\textbf{Lecturer:} A circular hot spot of radius $a=5\,\mu\mathrm{m}$ dissipates $P=0.02\,\mathrm{W}$ on a silicon die thinned to $t=100\,\mu\mathrm{m}$. The flux is uniform over the disc, the rest of the top face is adiabatic, and the back face is isothermal. Let $R$ be the temperature rise at the disc's centre above the back face, divided by $P$. Conduction is steady, the die is laterally infinite, and $k=130\,\mathrm{W/(m\,K)}$ is constant and isotropic (compiled value, Ioffe Institute, temperature not stated). Now change one thing at a time:
\begin{itemize}
\item[A.] The die is thinned further, to $t/2$.
\item[B.] The spot shrinks to radius $a/2$ at the same power.
\item[C.] The flux crowds towards the rim, $q(r)=P/(2\pi a\sqrt{a^2-r^2})$, with the same disc and power.
\item[D.] The conductivity becomes $fk$, with an assumed factor $f=0.8$.
\end{itemize}
Which way does $R$ move, and how far?

\textbf{Student:} A is easy. Resistance is thickness over conductivity times area, so $R$ halves.

\textbf{Lecturer:} That formula needs heat flowing down a column of constant cross-section. Here it spreads. In a half-space, a point source on an adiabatic surface gives a rise $P/(2\pi kr)$ at distance $r$. Directly below it, at depth $t$, that is $P/(2\pi kt)$. Holding the back face at zero rise must cancel a temperature of this order, not one of order $P/(ka)$.

\textbf{Student:} An order of magnitude isn't a prediction. What is the coefficient?

\textbf{Lecturer:} Use images. Put sources at heights $2nt$ for all integers $n$, with signs $(-1)^n$. The array is even about the top face, so no extra flux crosses it, and odd about the back face, so the rise there is zero. On the top face, the rise per unit power is
\begin{equation}
G(r)=\frac{1}{2\pi k}\left[\frac1r+2\sum_{n=1}^{\infty}\frac{(-1)^n}{\sqrt{r^2+4n^2t^2}}\right].
\end{equation}
At $r=0$ the sum, with its factor 2, becomes
\begin{equation}
2\sum_{n=1}^{\infty}\frac{(-1)^n}{2nt}=-\frac{\ln 2}{t}.
\end{equation}

\textbf{Student:} You set $r=0$, but the heat comes from a whole disc. The correction should depend on its shape.

\textbf{Lecturer:} Then bound what I dropped. With $s=2nt$, each image term differs from its value at $r=0$ by
\begin{equation}
h(s)=\frac1s-\frac1{\sqrt{r^2+s^2}}=\int_0^r\frac{\rho\,d\rho}{(\rho^2+s^2)^{3/2}} .
\end{equation}
The integral shows that $h$ is positive, decreases with $s$, and is at most $r^2/(2s^3)$. The dropped part of $G$ is
\begin{equation}
\frac{1}{\pi k}\sum_{n=1}^{\infty}(-1)^{n+1}h(2nt).
\end{equation}
This alternating series lies between zero and its first term, hence between zero and $r^2/(16\pi kt^3)$.

Now superpose the source elements, weighting each by its non-negative share of the power. The shares add to one, so the constant $-\ln2/(2\pi kt)$ comes through unchanged:
\begin{equation}
R=R_{\mathrm{hs}}-\frac{\ln 2}{2\pi kt}+\varepsilon,\qquad
0\le\varepsilon\le\frac{D^2}{16\pi kt^3}.
\end{equation}
Here $R_{\mathrm{hs}}$ is the half-space resistance for the same flux and the same reading point, and $D$ is the largest distance from that point to the source. For our disc $D=a$, so $\varepsilon=O(a^2/(kt^3))$. Shape and profile enter through $R_{\mathrm{hs}}$ and $\varepsilon$, not through the leading correction.

\textbf{Student:} Then in A, halving $t$ doubles the correction. $R$ falls, but by one more helping of $\ln2/(2\pi kt)$, not by half.

\textbf{Lecturer:} Yes. And B?

\textbf{Student:} The spot is more concentrated, so $R$ rises. A smaller spot is also relatively farther from the back face, so I'd say the correction shrinks.

\textbf{Lecturer:} Relative to $R_{\mathrm{hs}}$ it does. In kelvin per watt it contains no $a$ and stays put. For uniform flux, the power-weighted mean of $1/r$ is
\begin{equation}
\int_0^a\frac1r\,\frac{2r\,dr}{a^2}=\frac2a,
\qquad\text{so}\qquad R_{\mathrm{hs}}=\frac{1}{\pi ka}.
\end{equation}
Halving $a$ doubles $R_{\mathrm{hs}}$ while the same amount is subtracted. So $R$ slightly more than doubles.

\textbf{Student:} In C the heat moves away from the centre, where we read the temperature. $R$ should fall. But surely the back face now acts differently?

\textbf{Lecturer:} Not at leading order, since the shares still add to one. The direct term is what changes:
\begin{equation}
\int_0^a\frac1r\,\frac{r\,dr}{a\sqrt{a^2-r^2}}=\frac{\pi}{2a},
\qquad\text{so}\qquad R_{\mathrm{hs}}=\frac{1}{4ka}.
\end{equation}
Because $\pi/2<2$, your sign is right.

\textbf{Student:} I have you on D. Lower conductivity makes the correction larger, and the correction is subtracted. So $R$ falls.

\textbf{Lecturer:} You changed one term and froze the other. The factor $1/k$ stands in front of all of $G$, so $R$ is multiplied by $1/f$. It rises, and the correction grows in the same proportion.

\textbf{Student:} Fine. Numbers, then.

\textbf{Lecturer:} At the start, $R_{\mathrm{hs}}=489.7\,\mathrm{K/W}$ and the correction is $-8.5\,\mathrm{K/W}$. Dropping $\varepsilon$ gives $R=481.2\,\mathrm{K/W}$. The four changes, each made from this starting point, are:
\begin{center}
\begin{tabular}{llrr}
Change & Formula for $\Delta R$ & $\Delta R$ (K/W) & New $R$ (K/W)\\
\hline
A: $t\to t/2$ & $-\ln2/(2\pi kt)$ & $-8.5$ & $472.7$\\
B: $a\to a/2$ & $+1/(\pi ka)$ & $+489.7$ & $970.9$\\
C: flux to rim & $-(1/\pi-1/4)/(ka)$ & $-105.1$ & $376.1$\\
D: $k\to fk$ & $+(1/f-1)R$ & $+120.3$ & $601.5$
\end{tabular}
\end{center}
In the formulas, $a$, $t$, $k$ and $R$ are the starting values.

\textbf{Student:} And the $\varepsilon$ you dropped? In A the die is thinner, so it must be worst there.

\textbf{Lecturer:} Its bound is largest there: $0.031\,\mathrm{K/W}$. Before rounding, no entry in the last two columns is off by more than that.

How thin can the die become before the dropped $\varepsilon$ matters? The plot shows $R$ against $t$ with and without $\varepsilon$, for uniform flux with $a=5\,\mu\mathrm{m}$ and $k=130\,\mathrm{W/(m\,K)}$ held fixed. At the two marked thicknesses the curves coincide on this scale and lie just below the half-space value; only when $t$ becomes comparable with $a$ do they visibly separate, with the leading formula too low.

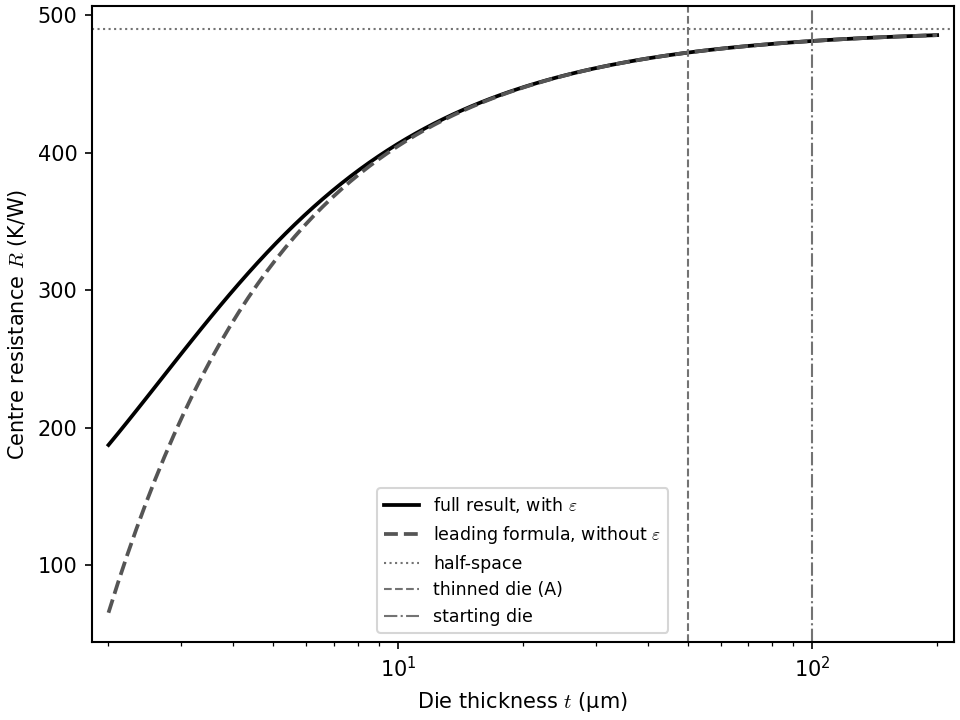

\textbf{Student:} So halving the thickness lowers $R$ by 1.8 per cent, not fifty.

\textbf{Lecturer:} At this power, the centre's rise drops from $9.62\,\mathrm{K}$ by $0.17\,\mathrm{K}$. Repeat the thinning with the rim-crowded flux of C, and the leading formula gives the same drop in kelvin. The starting rise is smaller, so the percentage is larger.